Appendix. Henry constant, solubility and partition coefficient from the solvation Gibbs energy

Premises and conventions

A neutral solute is distributed between bulk phases at a common temperature T and a common total pressure p. It is the same molecule in every phase and does not dissociate, associate or react. It interacts with its surroundings as a rigid body whose translation and rotation are classical. Its internal partition function q, which collects rotation, vibration and electronic degeneracy, is the same in the gas and in the liquid.

Gases are ideal, so a solute of partial pressure p_s has the gas concentration c_gas = p_s/RT. Unless stated otherwise, solutions are infinitely dilute: a solute molecule interacts with the solvent but not with other solute molecules. Concentrations c are amounts of substance per volume, the quantities G and μ are molar, and R = N_A k_B. The symbol ln is the natural logarithm and log is the logarithm to base 10. Numerical values refer to T = 298 K and p = 100 kPa.

Problem 1. The chemical potential of a dissolved molecule

A homogeneous fluid of volume V contains a fixed number of solvent molecules and n solute molecules of mass m. Split the chemical potential of the solute into a term that contains its concentration and a term ΔG* that contains its interactions.

Solution. Integration over the momenta gives the canonical partition function

Q_n = C (q/Λ³)ⁿ Z_n/n!,   Λ = h/√(2πm k_B T).

The factor C belongs to the solvent and does not depend on n. The configuration integral Z_n is the integral of exp(−U_n/k_B T) over all positions and orientations, where U_n is the intermolecular energy and each orientational integral is normalised to one.

Add one solute molecule, and let ψ be its energy of interaction with all the molecules already present, so that U_(n+1) = U_n + ψ. At a fixed position and orientation of the added molecule, the integral over the other coordinates is Z_n ⟨exp(−ψ/k_B T)⟩, where the brackets denote the canonical average of the fluid without the added molecule. In a homogeneous fluid this average is the same for every position and orientation, so the remaining integral supplies a factor V:

Q_(n+1)/Q_n = [qV/((n + 1)Λ³)] ⟨exp(−ψ/k_B T)⟩.

The Helmholtz energy is −k_B T ln Q_n, and its increase per mole of added solute is μ = −RT ln(Q_(n+1)/Q_n). In the thermodynamic limit (n + 1)/V becomes N_A c. Hence

μ = RT ln(N_A c Λ³/q) + ΔG*,   (1)

ΔG* = −RT ln⟨exp(−ψ/k_B T)⟩.   (2)

Equation (2) is Widom's insertion formula. In the ideal gas ψ = 0, and therefore

μ_gas = RT ln(N_A c_gas Λ³/q).   (3)

By (1) and (3), ΔG* is the difference between the chemical potentials in the liquid and in the ideal gas at equal concentration. By (2), it is also the reversible work, per mole, of moving a molecule from a fixed position in the gas to a fixed position in the liquid. The derivative of the Helmholtz energy with respect to the amount of solute at fixed T and V equals that of the Gibbs energy at fixed T and p, so ΔG* is a Gibbs energy: the solvation Gibbs energy.

The derivation holds at any concentration. At infinite dilution the average in (2) is taken over the solute-free solvent, and ΔG* is then independent of c.

Problem 2. The Ostwald coefficient

(a) Find the equilibrium ratio L = c/c_gas for a solute shared between a liquid and a gas. (b) A fixed amount of solute is shared between a liquid volume V_l and a gas volume V_g. What fraction f of it is in the liquid?

Solution. (a) At equilibrium the chemical potentials (1) and (3) are equal. The factors N_A, Λ³ and q are the same on both sides and cancel, which leaves RT ln(c/c_gas) + ΔG* = 0. The Ostwald coefficient is therefore

L = exp(−ΔG*/RT).   (4)

A negative ΔG* makes the solute more concentrated in the liquid than in the gas, and a positive ΔG* makes it less concentrated. With the ideal-gas law, the dissolved concentration is

c = L p_s/RT.   (5)

At infinite dilution L does not depend on c, so c is proportional to p_s. This is Henry's law.

(b) The liquid holds the amount cV_l and the gas holds c_gas V_g = cV_g/L. Dividing the first amount by the sum of the two gives

f = L V_l/(L V_l + V_g).   (6)

The liquid thus holds as much solute as a gas volume L V_l would.

Problem 3. The Henry constant and the standard states

The mole-fraction Henry constant k_H is the limit of p_s/x as the mole fraction x of the solute in the liquid tends to zero. It has the dimension of pressure. (a) Express k_H through ΔG* and the molar concentration c_solv of the solute-free solvent. (b) Relate ΔG* to the standard Gibbs energies of solvation that start from the gas at a pressure p° and end in a solution described on the concentration scale or on the mole-fraction scale.

Solution. (a) Let c′ be the concentration of solvent in the solution, so that x = c/(c + c′). Equation (5) gives p_s = cRT/L, and hence

p_s/x = (c + c′) RT/L.

As c tends to zero, c′ tends to c_solv. With (4),

k_H = c_solv RT/L = c_solv RT exp(ΔG*/RT).   (7)

The exponent has the opposite sign to that in (4), because k_H measures the pressure needed to keep a given mole fraction in solution. In the dilute limit x = p_s/k_H and c = c_solv x.

(b) The standard chemical potential of the gas is (3) at c_gas = p°/RT. On the concentration scale, the standard chemical potential of the solute is (1) at c = c°, with ΔG* kept at its value for infinite dilution. Their difference is

ΔG°_c = ΔG* + RT ln(c°RT/p°).   (8)

On the mole-fraction scale, put c = c_solv x in (1) and take the part that remains after RT ln x is split off. This replaces c° by c_solv:

ΔG°_x = ΔG* + RT ln(c_solv RT/p°) = RT ln(k_H/p°).   (9)

For p° = 100 kPa and c° = 1000 mol/m³, the added term in (8) is 7.95 kJ/mol. For the model of water used throughout this appendix, assume c_solv = 55000 mol/m³. Then c_solv RT = 136 MPa, and the added term in (9) is 17.9 kJ/mol. These terms must be subtracted from ΔG°_c and ΔG°_x, respectively, to obtain the energy that enters (4) and (7).

Problem 4. The solubility of a condensed solute

A pure solid or liquid solute has the vapour pressure p_vap and the molar volume V_m. Assume that it is incompressible, that it takes up no solvent, and that its saturated solution is dilute enough for ΔG* to keep its value at infinite dilution. (a) Find the saturation concentration S. (b) For a liquid solute, eliminate p_vap in favour of the solvation Gibbs energy of the molecule in its own liquid. (c) Evaluate S for a model solid with the assumed values p_vap = 1 Pa and V_m = 100 cm³/mol, and an assumed ΔG* = −20 kJ/mol in the model water.

Solution. (a) At the pressure p_vap the condensed phase is in equilibrium with its own vapour, so its chemical potential is (3) at c_gas = p_vap/RT. Since ∂μ/∂p = V_m at fixed T, bringing it to the pressure p adds V_m(p − p_vap):

μ_cond = RT ln[N_A p_vap Λ³/(qRT)] + V_m(p − p_vap).

At saturation this equals (1) at c = S. The factors N_A, Λ³ and q cancel again, and

S = (p_vap/RT) exp(−ΔG*/RT) Π,   Π = exp[V_m(p − p_vap)/RT].

Under the condition V_m|p − p_vap| ≪ RT the Poynting factor Π may be set to one, which gives

S = (p_vap/RT) exp(−ΔG*/RT).   (10)

This is (5) with p_s = p_vap: the saturated solution is the one in equilibrium with the saturated vapour. By (7), its mole fraction is x_sat = p_vap/k_H. The cohesion of the condensed phase enters (10) through p_vap, and the interaction with the solvent enters through ΔG*.

(b) Equation (1) holds at any concentration, so it applies to the pure liquid solute, with c = 1/V_m and with ΔG*_self defined by (2) as an average over that liquid. Equilibrium with the vapour requires p_vap/RT = (1/V_m) exp(ΔG*_self/RT). Substitution in (10) gives

S = (1/V_m) exp[(ΔG*_self − ΔG*)/RT].

The solubility of a liquid is thus set by the Gibbs energy of moving a molecule from its own liquid into the solvent.

(c) The saturated vapour has the concentration p_vap/RT = 4.04 × 10⁻⁴ mol/m³, and (4) gives L = 3200. Their product is S = 1.29 mol/m³, which corresponds to x_sat = 2.35 × 10⁻⁵. The omitted factor Π exceeds one by 0.40 percent.

Problem 5. The partition coefficient

Two liquid phases a and b are in contact, and the solute is infinitely dilute in both. (a) Find log P(a/b), where P(a/b) = c(a)/c(b) is the equilibrium ratio of the solute concentrations. (b) Express P through the Ostwald coefficients and through the Henry constants. (c) Determine how a change δ in ΔG* affects L, k_H, S and log P.

Solution. (a) Write (1) for each phase. The averages in (2) are taken over the two phases as they coexist, each saturated with the other solvent. Equality of the chemical potentials gives

RT ln c(a) + ΔG*(a) = RT ln c(b) + ΔG*(b).

Thus ln P = [ΔG*(b) − ΔG*(a)]/RT, and division by ln 10 gives

log P(a/b) = [ΔG*(b) − ΔG*(a)]/(RT ln 10).   (11)

The solute is more concentrated in the phase with the lower ΔG*. One unit of log P corresponds to a difference of RT ln 10 = 5.71 kJ/mol.

(b) Applying (4) and (7) to each phase gives

P(a/b) = L(a)/L(b) = [c_solv(a)/c_solv(b)] k_H(b)/k_H(a),   (12)

where c_solv is the total molar concentration of the solute-free phase. The ratio of the mole fractions is x(a)/x(b) = k_H(b)/k_H(a). It differs from P whenever the two solvents have different molar concentrations.

(c) Replacing ΔG* by ΔG* + δ multiplies k_H by exp(δ/RT). It divides L by the same factor, and also S at fixed p_vap. For δ = 1 kJ/mol the factor is 1.50. In (11), a change common to both phases cancels, while a change in phase b alone raises log P by δ/(RT ln 10).

Problem 6. A non-electrostatic model for ΔG*

Let the solvent molecules have hard cores of diameter σ and the number density ρ = N_A c_solv. The solute is a sphere of diameter d without charges or multipoles. It interacts with a solvent molecule at the centre distance r through

u(r) = ∞ for r < λ,   u(r) = 4ε[(λ/r)¹² − (λ/r)⁶] for r ≥ λ,

where λ = (σ + d)/2 and ε is the depth of the attractive well.

(a) Split ΔG* into a cavity term and an attraction term. (b) Find the cavity term for λ < σ/2. (c) Continue it to d > 0 by the premise of scaled-particle theory: the cavity term is its Taylor polynomial of second order in d about d = 0, plus the pressure–volume work for the solute volume πd³/6. (d) Find the attraction term under two further premises: it is taken to first order in ε, and the solvent density outside the cavity is uniform.

Solution. (a) The factor exp(−ψ/k_B T) vanishes if any solvent centre lies within the distance λ of the solute centre. Otherwise it equals exp(−U_att/k_B T), where U_att is the sum of u(r) over the solvent molecules. Let w₀ be the probability that a sphere of radius λ in the pure solvent contains no centre, and let ⟨…⟩₀ be the average over the configurations in which it is empty. The average in (2) is then w₀⟨exp(−U_att/k_B T)⟩₀, and its logarithm is a sum:

ΔG* = G_cav + G_att,   (13)

G_cav = −RT ln w₀,   G_att = −RT ln⟨exp(−U_att/k_B T)⟩₀.

Since w₀ ≤ 1, the cavity term cannot be negative. Since u(r) ≤ 0 for r ≥ λ, the attraction term cannot be positive.

(b) Two centres inside a sphere of radius λ < σ/2 would be closer to each other than σ, which the hard cores forbid. The sphere therefore holds one centre or none, and the probability that it is occupied equals the mean number of centres in it, 4πρλ³/3. Introduce the packing fraction η = πρσ³/6 and the ratio s = d/σ = 2λ/σ − 1, which is formally negative in this range. The mean number becomes η(1 + s)³, so

G_cav/RT = −ln[1 − η(1 + s)³]   for −1 ≤ s ≤ 0.

(c) Put ξ = η/(1 − η). At s = 0 the function just found has the value −ln(1 − η), the first derivative 3ξ and the second derivative 6ξ + 9ξ². The scaled-particle premise then gives, for s > 0,

G_cav/RT = −ln(1 − η) + 3ξs + (3ξ + 9ξ²/2)s² + πpd³/(6k_B T).   (14)

(d) To first order in ε, the logarithm in G_att reduces to −⟨U_att⟩₀/k_B T, so G_att = N_A⟨U_att⟩₀. With the uniform density ρ outside the cavity, ⟨U_att⟩₀ is the integral of 4πr²ρu(r) from λ to infinity. The term in r⁻¹² contributes 16πρελ³/9 and the term in r⁻⁶ contributes −16πρελ³/3. Their sum gives

G_att = −(32π/9) N_A ρελ³.   (15)

Equations (13) to (15) determine ΔG* from c_solv, σ, d and ε at the given T and p.

Problem 7. O₂ in water: ΔG*, L, k_H and log P

Represent O₂ by the sphere of Problem 6 with an assumed diameter d = 0.35 nm. Represent water by the concentration c_solv of Problem 3, an assumed diameter σ = 0.275 nm and an assumed O₂–water well depth ε/k_B = 110 K. A second model liquid a, taken to be immiscible with water, has the assumed parameters c_solv = 7000 mol/m³, σ = 0.6 nm and ε/k_B = 200 K. All results here and in Problem 8 are those of this model.

(a) Find ΔG*, L and k_H for O₂ in water at 298 K. (b) Find log P(a/water).

Solution. (a) The number density of the water is ρ = 33.1 nm⁻³. The geometric quantities are η = 0.361, ξ = 0.564, s = 1.27 and λ = 0.3125 nm.

The four terms of (14) are, in order, 0.447, 2.15, 5.06 and 5.46 × 10⁻⁴. Their sum, multiplied by RT = 2.478 kJ/mol, is G_cav = 18.99 kJ/mol. Equation (15) gives G_att = -10.33 kJ/mol. The cost of the cavity outweighs the attraction, and

ΔG* = 8.66 kJ/mol,   ΔG*/RT = 3.50.

Equations (4) and (7) now give

L = 0.0303,   k_H = 4.49 GPa.

At equilibrium, the concentration of O₂ in the model water is 3.03 percent of that in the gas above it. By (8) and (9), the same equilibrium is described by ΔG°_c = 16.6 kJ/mol and ΔG°_x = 26.5 kJ/mol. Because G_att is proportional to ε, raising the assumed well depth by one tenth would multiply k_H by exp[G_att/(10RT)] = 0.66.

(b) For liquid a the geometric quantities are η = 0.477, ξ = 0.911, s = 0.583 and λ = 0.475 nm. Equations (14) and (15) give G_cav = 11.01 kJ/mol and G_att = -8.39 kJ/mol. Hence ΔG* = 2.62 kJ/mol, L = 0.347 and k_H = 49.9 MPa.

The two liquids are immiscible by assumption, so these values also hold when they are in contact. Equation (11), with water as phase b, gives

log P(a/water) = 1.06,   P = 11.5.

The difference of the cavity terms contributes 1.40 to log P, and the difference of the attraction terms contributes -0.34. The model O₂ therefore prefers liquid a because its cavity costs less there, although it is attracted more strongly by the water. By (12), the ratio of the mole fractions is x(a)/x(water) = 90.0. It exceeds P because liquid a has fewer molecules per volume than the water.

Compared with liquid a, the water has the higher cavity term and the higher ΔG* at every solute diameter d in the plot, which is drawn for T = 298 K and p = 100 kPa with c_solv, σ and ε of each liquid held at their assumed values. The attraction lowers each ΔG* curve below its cavity curve but leaves it positive. The gap between the two ΔG* curves is RT ln 10 times log P(a/water): it is 6.0 kJ/mol at the O₂ diameter d = 0.35 nm and widens with d, so a larger solute with the same well depths prefers liquid a more strongly.

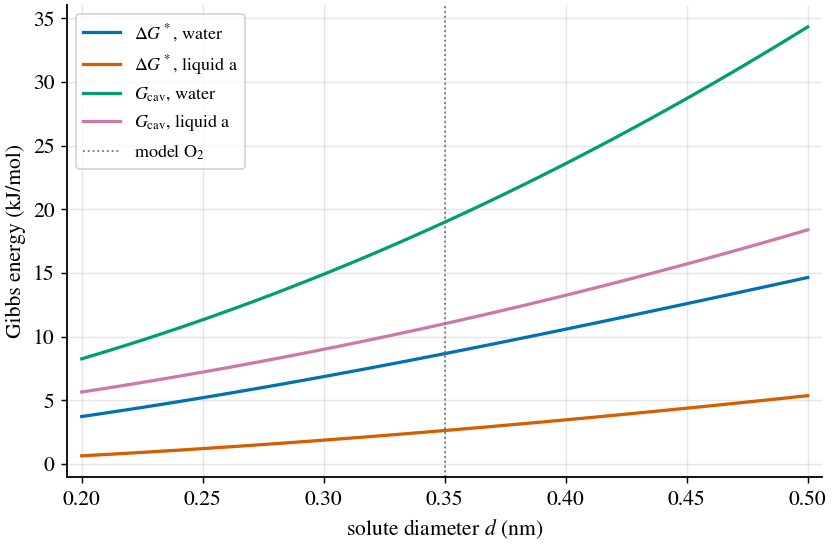

Problem 8. Dissolved O₂ in the rinse water of a wafer bath

The water of Problem 7 is used to rinse wafers at 298 K. The gas above it has the total pressure p. Any other dissolved gas is also infinitely dilute, so it leaves ΔG* of O₂ unchanged. The mass of an O₂ molecule is m = 32 amu.

(a) Find the mole fraction, the concentration and the mass concentration of dissolved O₂ under a gas with p_s = 21 kPa. (b) Find the largest O₂ content of a nitrogen blanket that keeps the equilibrium mass concentration at or below 1 mg/m³. (c) The water of part (a) is brought to equilibrium repeatedly with fresh, initially oxygen-free nitrogen, with V_g/V_l = 1 at each equilibrium. How many steps bring it below the limit of part (b)?

Solution. (a) The Henry constant (7) gives

x = p_s/k_H = 4.67 × 10⁻⁶,

so there are 2.14 × 10⁵ water molecules for each O₂ molecule. The concentration is c = c_solv x = 0.257 mol/m³. The route through the Ostwald coefficient gives the same value: the gas has c_gas = 8.48 mol/m³, and multiplication by L = 0.0303 returns c. This is the solubility formula (10) with the imposed partial pressure in the place of the vapour pressure. The mass concentration is

γ = N_A m c = 8.23 g/m³.

(b) By (5), the mass concentration is proportional to p_s. The limit γ_max corresponds to the partial pressure

p_s,max = k_H γ_max/(N_A m c_solv) = 2.55 Pa.

The mole fraction of O₂ in the blanket must therefore not exceed p_s,max/p = 2.55 × 10⁻⁵.

(c) In each step the O₂ dissolved at the start is shared between the two phases, and by (6) the water keeps the fraction f = 0.0294. Since L is independent of concentration, f is the same in every step, and after j steps the mass concentration is γfʲ. This is 242 mg/m³ after one step, 7.13 mg/m³ after two and 0.210 mg/m³ after three. With ΔG* = 8.66 kJ/mol for O₂ in the model water, three steps are needed to bring the dissolved oxygen below 1 mg/m³.